## Band-to-band generation under the gate-drain overlap

### Premises and conventions

The drain is n-type and lies under an oxide of thickness $t_{\rm ox}$ and an equipotential gate. The coordinate $x$ runs from the semiconductor surface, $x=0$, into the drain. All quantities depend on $x$ alone. The symbol $q>0$ is the elementary charge, $\varepsilon_{\rm ox}$ and $\varepsilon_s$ are absolute permittivities, and field symbols denote magnitudes.

The voltage $V_{dg}$ is the drain potential minus the gate potential. $V_{fb}$ is the value of $V_{dg}$ at which the drain bands are flat; it is therefore the negative of a flat-band voltage counted from gate to drain. The case treated is $V_{dg}>V_{fb}$, in which the bands bend upward toward the surface by an energy $qV_b$, with $V_b>0$.

The derivation uses these premises:

1. Charges in the oxide and at its interface stay fixed when $V_{dg}$ changes.
2. Holes leave the surface sideways, so that they add no charge there. The drain is depleted to a depth $W$ with uniform donor density $N$.
3. Both bands have the same band-edge mass $m$ and obey an isotropic two-band dispersion. Each band is doubly spin-degenerate.
4. Tunnelling is elastic and conserves the wave vector $k_\perp$ parallel to the surface. Its probability is the leading WKB exponential with unit prefactor.
5. The valence states at the start of a path are full and the conduction states at its end are empty.
6. For the generation law itself, the field along the path is uniform and equal to the surface field $E_s$. The effect of a falling field is derived afterwards.

### Step 1: the surface field

Compare the biased state with the flat-band state. The fixed charges are the same in both, so they cancel from the difference of the two electrostatic problems. What remains is a uniform additional oxide field $F_{\rm ox}$ and the semiconductor field, which was zero at flat band. Continuity of the normal displacement gives

$$
\varepsilon_{\rm ox}F_{\rm ox}=\varepsilon_sE_s .
$$

The additional voltage is shared between the oxide and the band bending:

$$
V_{dg}-V_{fb}=F_{\rm ox}t_{\rm ox}+V_b .
$$

Elimination of $F_{\rm ox}$ yields

$$
E_s=\frac{\varepsilon_{\rm ox}}{\varepsilon_s}\,
\frac{V_{dg}-V_{fb}-V_b}{t_{\rm ox}} .
\tag{1}
$$

For a p-type drain with all potentials reversed, the same argument holds with $|V_{dg}-V_{fb}|$ in place of $V_{dg}-V_{fb}$.

### Step 2: the band bending

Equation (1) needs a value of $V_b$. In the depletion layer, Gauss's law makes the field fall linearly from $E_s$ to zero:

$$
F(x)=E_s\left(1-\frac{x}{W}\right),\qquad E_s=\frac{qNW}{\varepsilon_s}.
$$

Its integral is the band bending,

$$
V_b=\int_0^W F\,dx=\frac{E_sW}{2}=\frac{\varepsilon_sE_s^2}{2qN}.
\tag{2}
$$

Write $C=\varepsilon_{\rm ox}/t_{\rm ox}$ and $V=V_{dg}-V_{fb}$. Equations (1) and (2) combine to

$$
\frac{\varepsilon_s}{2qN}E_s^2+\frac{\varepsilon_s}{C}E_s-V=0 .
$$

The product of the two roots is negative, so one root is positive:

$$
E_s=\frac{qN}{C}\left[\sqrt{1+\frac{2C^2V}{qN\varepsilon_s}}-1\right].
\tag{3}
$$

Equation (2) then supplies $V_b$.

### Step 3: the evanescent wave vector

Let $\epsilon$ be the electron energy measured from the local midgap. The two-band dispersion is

$$
\epsilon^2=\frac{E_g^2}{4}+\frac{E_g\hbar^2k^2}{2m}.
\tag{4}
$$

Expansion of its positive branch at small $k$ gives $\epsilon=E_g/2+\hbar^2k^2/(2m)+O(k^4)$. The negative branch is its mirror image. This confirms that $m$ is the band-edge mass of both the electron and the hole.

Split the wave vector as $k^2=k_x^2+k_\perp^2$ and define

$$
M^2=\frac{E_g^2}{4}+\frac{E_g\hbar^2k_\perp^2}{2m}.
$$

For $|\epsilon|<M$ the component $k_x$ is imaginary, $k_x=i\kappa$, with

$$
\kappa(\epsilon)=\frac1\hbar\sqrt{\frac{2m}{E_g}}\sqrt{M^2-\epsilon^2}.
\tag{5}
$$

### Step 4: the tunnelling exponent

The electron keeps its total energy while the bands fall with depth. In a uniform field $F$, its energy relative to midgap rises as $d\epsilon=qF\,dx$, from $-M$ at the valence turning point to $+M$ at the conduction turning point. The WKB probability is $T=e^{-S}$, where

$$
S=2\int\kappa\,dx
=\frac{2}{qF\hbar}\sqrt{\frac{2m}{E_g}}
\int_{-M}^{M}\sqrt{M^2-\epsilon^2}\,d\epsilon .
$$

The integral is the area of a half disc of radius $M$, which is $\pi M^2/2$. Hence

$$
S=\frac{\pi}{qF\hbar}\sqrt{\frac{2m}{E_g}}\,M^2 .
$$

Insertion of $M^2$ separates the exponent into two terms:

$$
S(k_\perp)=\frac{F_0}{F}
+\frac{\pi\hbar}{qF}\sqrt{\frac{E_g}{2m}}\,k_\perp^2,
\qquad
F_0=\frac{\pi\sqrt m\,E_g^{3/2}}{2\sqrt2\,q\hbar}.
\tag{6}
$$

The second term is non-negative, so $k_\perp=0$ has the largest probability. In terms of the reduced mass $m_r=m/2$, the same characteristic field reads $F_0=\pi\sqrt{m_r}\,E_g^{3/2}/(2q\hbar)$.

### Step 5: the generation rate

For one transverse mode and one spin, the flux of valence electrons arriving at the barrier in an energy interval $dE$ is the density of states $dk_x/(2\pi)$ times the speed $|dE/dk_x|/\hbar$, which equals $dE/(2\pi\hbar)$. Transverse modes have density $d^2k_\perp/(2\pi)^2$ per unit area, and spin gives a factor 2. The number of transitions per unit area and time in $dE$ is therefore

$$
dR=2\,\frac{dE}{2\pi\hbar}\int\frac{d^2k_\perp}{(2\pi)^2}\,e^{-S(k_\perp)} .
$$

A shift of the starting point by $dx$ changes the tunnelling energy by $dE=qF\,dx$ in magnitude. Division of $dR$ by $dx$ gives the number of pairs per unit volume and time:

$$
G=\frac{qF}{4\pi^3\hbar}\int d^2k_\perp\,e^{-S(k_\perp)} .
$$

The transverse integral is Gaussian. With $\int d^2k_\perp\,e^{-ak_\perp^2}=\pi/a$ and the coefficient $a$ read from equation (6),

$$
\int d^2k_\perp\,e^{-S(k_\perp)}
=\frac{qF}{\hbar}\sqrt{\frac{2m}{E_g}}\;e^{-F_0/F}.
$$

Setting $F=E_s$ gives the generation law at the surface field:

$$
\boxed{\;
G=\frac{q^2E_s^2}{4\pi^3\hbar^2}\sqrt{\frac{2m}{E_g}}\;
\exp\!\left(-\frac{F_0}{E_s}\right)
\;}
\tag{7}
$$

with $E_s$ from equation (1) and $F_0$ from equation (6).

The logarithmic sensitivity to the field is

$$
\frac{d\ln G}{d\ln E_s}=2+\frac{F_0}{E_s}.
\tag{8}
$$

The 2 comes from the prefactor and $F_0/E_s$ from the exponential. The exponential thus dominates the field dependence when $F_0/E_s>2$.

### Step 6: the effect of the falling field

Premise 6 can be examined with the depletion field of step 2. Take $k_\perp=0$ and a path that starts at the valence edge at the surface. Let $u(x)$ be the energy by which the bands have fallen at depth $x$. The path ends where $u=E_g$, so it exists within the depletion layer if

$$
qV_b>E_g .
$$

Integration of the linear field gives

$$
u=qV_b\left[1-\left(1-\frac{x}{W}\right)^2\right],
\qquad
F=E_s\sqrt{1-\frac{u}{qV_b}} .
$$

Along this path $\epsilon=u-E_g/2$, and therefore $E_g^2/4-\epsilon^2=u(E_g-u)$. With $dx=du/(qF)$, $s=u/E_g$ and $r=E_g/(qV_b)$, the exponent becomes

$$
S_{\rm dep}=\frac{F_0}{E_s}\,\Phi(r),\qquad
\Phi(r)=\frac8\pi\int_0^1\frac{\sqrt{s(1-s)}}{\sqrt{1-rs}}\,ds .
\tag{9}
$$

The normalisation follows from $\int_0^1\sqrt{s(1-s)}\,ds=\pi/8$, which gives $\Phi(0)=1$. The weight $\sqrt{s(1-s)}$ is symmetric about $s=1/2$, so the mean of $s$ is $1/2$ and

$$
\Phi(r)=1+\frac r4+O(r^2).
$$

The integrand grows with $r$. Its value at $r=1$ integrates to $\Phi(1)=16/(3\pi)$, and hence

$$
1<\Phi(r)<\frac{16}{3\pi}\qquad(0<r<1).
$$

A falling field thus raises the exponent. For this path, the uniform-field exponent $F_0/E_s$ is recovered as $qV_b/E_g\to\infty$ at fixed $E_s$.

A path that starts deeper, where the bands have already fallen by $u_0$, meets the field $E_s\sqrt{1-(u_0+u)/(qV_b)}$ after a further fall $u$. This is smaller than the field at the same $u$ on the surface path, so the exponent is larger. Among paths with $k_\perp=0$, the one starting at the surface has the largest probability.

### Numerical illustration: a silicon-germanium drain

The model drain has a gap of 0.9 eV. Its common band-edge mass is assumed to be 0.2 free-electron masses, its relative permittivity is assumed to be 14, and its donor density is assumed to be 5 × 10¹⁸ cm⁻³. The oxide is 7 nm thick and has an assumed relative permittivity of 3.9. The bias is $V_{dg}$ = 6 V, with $V_{fb}$ = 0.2 V.

The voltage beyond flat band is $V$ = 5.80 V. Equation (3) gives the surface field, equation (2) the band bending, and equation (6) the characteristic field:

| Quantity | Value |
|---|---|
| Surface field $E_s$ | 1.56 MV/cm |
| Band bending $V_b$ | 1.88 V |
| Depletion depth $W$ | 24.1 nm |
| Characteristic field $F_0$ | 15.4 MV/cm |
| Uniform-field exponent $F_0/E_s$ | 9.85 |
| Uniform-field path length $E_g/(qE_s)$ | 5.77 nm |

The energy $qV_b$ exceeds the gap, so the surface path ends inside the depletion layer. The ratio $F_0/E_s$ exceeds 2, so the exponential dominates the field dependence in equation (8). The sensitivity is $d\ln G/d\ln E_s$ = 11.9.

The uniform-field law (7) gives

$G$ = 3.79 × 10²⁸ cm⁻³ s⁻¹.

For the falling field, $r$ = 0.478 and $\Phi$ = 1.16. The exponent of the surface path at $k_\perp=0$ rises to 11.4. Its tunnelling probability is 0.212 times the uniform-field value. These numbers belong to the model drain defined by the stated gap, mass, permittivities and doping.

The plot below shows the tunnelling probability at $k_\perp=0$ against $V_{dg}$ for the uniform field and for the surface path in the falling field, with the doping held at 5 × 10¹⁸ cm⁻³, the oxide thickness at 7 nm and the other model parameters unchanged. Over the plotted range $qV_b$ exceeds $E_g$, and both probabilities rise steeply with bias. The falling-field probability is always the lower one, and the ratio between the two shrinks as $V_{dg}$ increases.

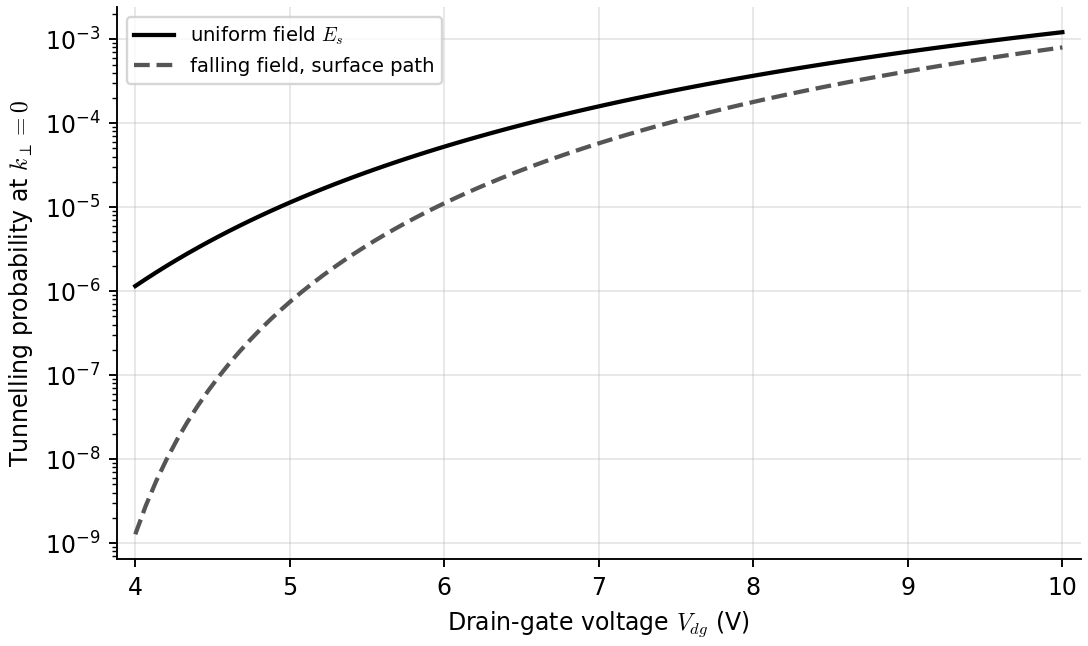

